\section{Generation current of a depleted silicon region with one trap level}

A depleted layer of width $W$ that contains one kind of trap delivers the generation current density
\begin{equation}
J_{\mathrm{gen}}=\frac{q\,n_i W}{\tau_g},\qquad
\tau_g=\tau_p\,e^{(E_t-E_i)/kT}+\tau_n\,e^{-(E_t-E_i)/kT}.
\label{eq:result}
\end{equation}
The derivation follows the electrons and holes through the trap, removes the free carriers, and integrates the resulting pair generation over the layer.

\subsection{Premises and conventions}

\begin{enumerate}
\item The layer is dark, in steady state and at uniform temperature $T$. Pairs are generated and recombine through the traps alone.
\item The traps have the uniform density $N_t$. Each is either empty or occupied by one electron, and $f$ is the occupied fraction. Traps do not exchange carriers with each other.
\item The electron and hole densities are $n$ and $p$. Capture is described by the coefficients $c_n$ and $c_p$ (volume per time), emission by the rates $e_n$ and $e_p$ (per time). All four keep their equilibrium values under reverse bias.
\item In equilibrium the free carriers are non-degenerate. With the Fermi level $E_F$, the intrinsic level $E_i$ and the intrinsic density $n_i$,
\begin{equation}
n_0=n_i e^{(E_F-E_i)/kT},\qquad p_0=n_i e^{-(E_F-E_i)/kT}.
\label{eq:equilibrium}
\end{equation}
\item $E_t$ is the effective trap level: it absorbs the degeneracy ratio of the empty and occupied states, so that the equilibrium occupation is $f_0=1/[1+e^{(E_t-E_F)/kT}]$.
\item The problem is one-dimensional. The layer extends from $x=0$, at the n-type side, to $x=W$, at the p-type side. Current is positive along $+x$, which is the direction of the field and of the reverse current. The elementary charge is $q>0$, and $k$ is the Boltzmann constant.
\end{enumerate}

\subsection{Step 1: emission rates from detailed balance}

Four processes change the trap occupation. Per unit volume and time, their rates are
\begin{itemize}
\item electron capture, $c_n n N_t(1-f)$, which needs an empty trap;
\item electron emission, $e_n N_t f$, which needs an occupied trap;
\item hole capture, $c_p p N_t f$, which needs an occupied trap;
\item hole emission, $e_p N_t(1-f)$, which needs an empty trap.
\end{itemize}
Hole emission is the transfer of a valence electron into the trap, so it leaves the trap occupied.

In equilibrium, detailed balance makes each capture process equal to its own reverse. For electrons, $c_n n_0(1-f_0)=e_n f_0$. The occupation in premise 5 gives $(1-f_0)/f_0=e^{(E_t-E_F)/kT}$. Together with (\ref{eq:equilibrium}) this yields
\begin{equation}
e_n=c_n n_1,\qquad n_1=n_i e^{(E_t-E_i)/kT}.
\label{eq:en}
\end{equation}
For holes, $c_p p_0 f_0=e_p(1-f_0)$ yields in the same way
\begin{equation}
e_p=c_p p_1,\qquad p_1=n_i e^{-(E_t-E_i)/kT}.
\label{eq:ep}
\end{equation}
The Fermi level has cancelled from both rates, and $n_1p_1=n_i^2$. By premise 3, these expressions also hold under reverse bias.

\subsection{Step 2: steady-state occupation}

In steady state, the processes that fill the traps balance those that empty them:
\begin{equation}
(c_n n+e_p)(1-f)=(e_n+c_p p)f.
\label{eq:balance}
\end{equation}
This is linear in $f$, with the solution
\begin{equation}
f=\frac{c_n n+e_p}{c_n n+e_n+c_p p+e_p}.
\label{eq:f}
\end{equation}

\subsection{Step 3: net pair generation}

Let $G$ be the net number of electrons released to the conduction band per volume and time. By (\ref{eq:balance}), the net number of released holes is the same, so $G$ is the net pair generation rate. Inserting (\ref{eq:f}) gives
\begin{equation}
G=N_t\left[e_n f-c_n n(1-f)\right]
=N_t\,\frac{e_n(c_n n+e_p)-c_n n(e_n+c_p p)}{c_n n+e_n+c_p p+e_p}.
\end{equation}
The terms $e_n c_n n$ cancel in the numerator. What remains is $e_ne_p-c_nc_p np=c_nc_p(n_i^2-np)$, by (\ref{eq:en}) and (\ref{eq:ep}). Define the capture lifetimes
\begin{equation}
\tau_n=\frac{1}{c_nN_t},\qquad \tau_p=\frac{1}{c_pN_t}.
\end{equation}
Dividing numerator and denominator by $N_tc_nc_p$ then gives the Shockley--Read--Hall rate in its generation form:
\begin{equation}
G=\frac{n_i^2-np}{\tau_p(n+n_1)+\tau_n(p+p_1)}.
\label{eq:srh}
\end{equation}
The lifetime $\tau_p$ multiplies the electron densities because the division by $c_nc_p$ leaves $1/c_p$ beside $n+n_1$.

\subsection{Step 4: sweeping out the free carriers}

When the field removes the free carriers, $n$ and $p$ tend to zero in (\ref{eq:srh}), and
\begin{equation}
G_0=\frac{n_i^2}{\tau_p n_1+\tau_n p_1}=\frac{n_i}{\tau_g},
\label{eq:g0}
\end{equation}
with $\tau_g$ as in (\ref{eq:result}). The densities to compare with are $n_1$ and $p_1$. To see this, let $n\le\delta n_1$ and $p\le\delta p_1$ with $0\le\delta<1$. Then $np\le\delta^2n_i^2$, and the denominator of (\ref{eq:srh}) is at most $1+\delta$ times its value without free carriers. Hence
\begin{equation}
\frac{G}{G_0}\ge\frac{1-\delta^2}{1+\delta}=1-\delta.
\end{equation}
Free carriers also lower the numerator of (\ref{eq:srh}) and raise its denominator, so $G\le G_0$. Therefore
\begin{equation}
(1-\delta)G_0\le G\le G_0.
\label{eq:bound}
\end{equation}

The two terms of $\tau_g$ are proportional to two waiting times, with the common factor $n_i/N_t$. Without free carriers, an occupied trap waits on average $1/e_n$ to emit its electron, and the empty trap then waits $1/e_p$ to emit a hole. One cycle creates one pair, so
\begin{equation}
G_0=\frac{N_t}{1/e_n+1/e_p},\qquad
\tau_g=\frac{n_i}{N_t}\left(\frac{1}{e_n}+\frac{1}{e_p}\right).
\end{equation}
The term with $\tau_p$ is proportional to the wait for hole emission, which grows as the level rises. The term with $\tau_n$ is proportional to the wait for electron emission, which grows as the level falls.

\subsection{Step 5: from generation rate to current}

In steady state, the continuity equations for holes and electrons are
\begin{equation}
\frac{dJ_p}{dx}=qG,\qquad \frac{dJ_n}{dx}=-qG.
\end{equation}
Their sum shows that $J=J_n+J_p$ does not depend on $x$, so it may be evaluated at $x=0$. Integrating the electron equation from $0$ to $W$ gives $J_n(0)=J_n(W)+q\int_0^W G\,dx$, and therefore
\begin{equation}
J=J_p(0)+J_n(W)+q\int_0^W G\,dx.
\end{equation}
The first two terms are carried by minority carriers that enter the layer from the regions on either side. The integral is the contribution of the layer itself, $J_{\mathrm{gen}}$. With the uniform rate (\ref{eq:g0}) it equals $qn_iW/\tau_g$, which is (\ref{eq:result}). If the conditions for (\ref{eq:bound}) hold throughout the layer, integration carries the same bounds over to the current.

\subsection{The most effective trap level}

The sum of exponentials in $\tau_g$ can be written as
\begin{equation}
\tau_g=2\sqrt{\tau_n\tau_p}\,
\cosh\!\left[\frac{E_t-E_i}{kT}+\frac12\ln\frac{\tau_p}{\tau_n}\right].
\end{equation}
The hyperbolic cosine has its minimum, 1, where its argument vanishes. At fixed $n_i$, $W$, $T$, $\tau_n$ and $\tau_p$, the current is therefore largest for
\begin{equation}
E_t-E_i=\frac{kT}{2}\ln\frac{\tau_n}{\tau_p},\qquad
J_{\max}=\frac{qn_iW}{2\sqrt{\tau_n\tau_p}}.
\label{eq:max}
\end{equation}
The most effective level lies at $E_i$ when the two lifetimes are equal. Otherwise it is shifted so that the two waiting times are equal.

\subsection{Numerical illustration: a three-transistor photodiode pixel}

Consider a model silicon photodiode at 300~K with a depletion layer of 3~$\mu$m. The following parameters are assumed:
\begin{itemize}
\item intrinsic density $n_i$: 10¹⁰~cm$^{-3}$;
\item trap density $N_t$: 10¹²~cm$^{-3}$;
\item capture coefficients $c_n$ and $c_p$: 10⁻⁸~cm$^3$/s and 2 × 10⁻⁸~cm$^3$/s;
\item trap level $E_t-E_i$: 50~meV;
\item junction area $A$: 25~$\mu$m$^2$;
\item integration time $t$: 100~ms;
\item bound $\delta$ on the residual carriers throughout the layer: 0.01.
\end{itemize}

The lifetimes are $\tau_n=1/(c_nN_t)$, or 0.100~ms, and $\tau_p=1/(c_pN_t)$, or 0.0500~ms. The reduced level $(E_t-E_i)/kT$ is 1.93. The two terms of the generation lifetime are then 0.346~ms from hole emission and 0.0145~ms from electron emission. Their sum $\tau_g$ is 0.360~ms, and hole emission is the longer wait.

Equation (\ref{eq:result}) gives a generation current density of 1.33~nA/cm$^2$. With the assumed $\delta$, residual carriers can lower it to no less than 1.32~nA/cm$^2$.

During integration the reset transistor is off, and the model gives it no leakage. Each generated pair then removes one elementary charge from the charge stored on the photodiode. The mean rate is $J_{\mathrm{gen}}A/q$, or 2080 electrons per second. With $W$ held fixed during the integration time, this gives a mean dark signal of 208 electrons.

By (\ref{eq:max}), the same lifetimes would give the largest current for a level 8.96~meV above $E_i$. The current density would then be 3.40~nA/cm$^2$, which is 2.55 times the value for the assumed level.

The maximization over the trap level that leads to (\ref{eq:max}) is illustrated by plotting $J_{\mathrm{gen}}$ against $E_t-E_i$, with $T$ = 300~K, $W$ = 3~$\mu$m, $n_i$ = 10¹⁰~cm$^{-3}$, $\tau_n$ = 0.100~ms and $\tau_p$ = 0.0500~ms held fixed. The current peaks slightly above $E_i$ and falls off on both sides, nearly exponentially far from the peak. The assumed level lies on the upper side, where hole emission is the longer wait.

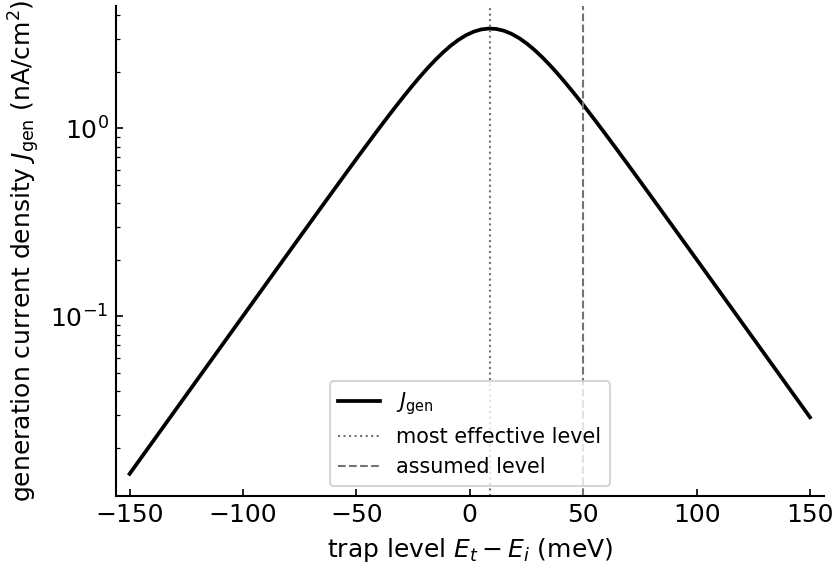

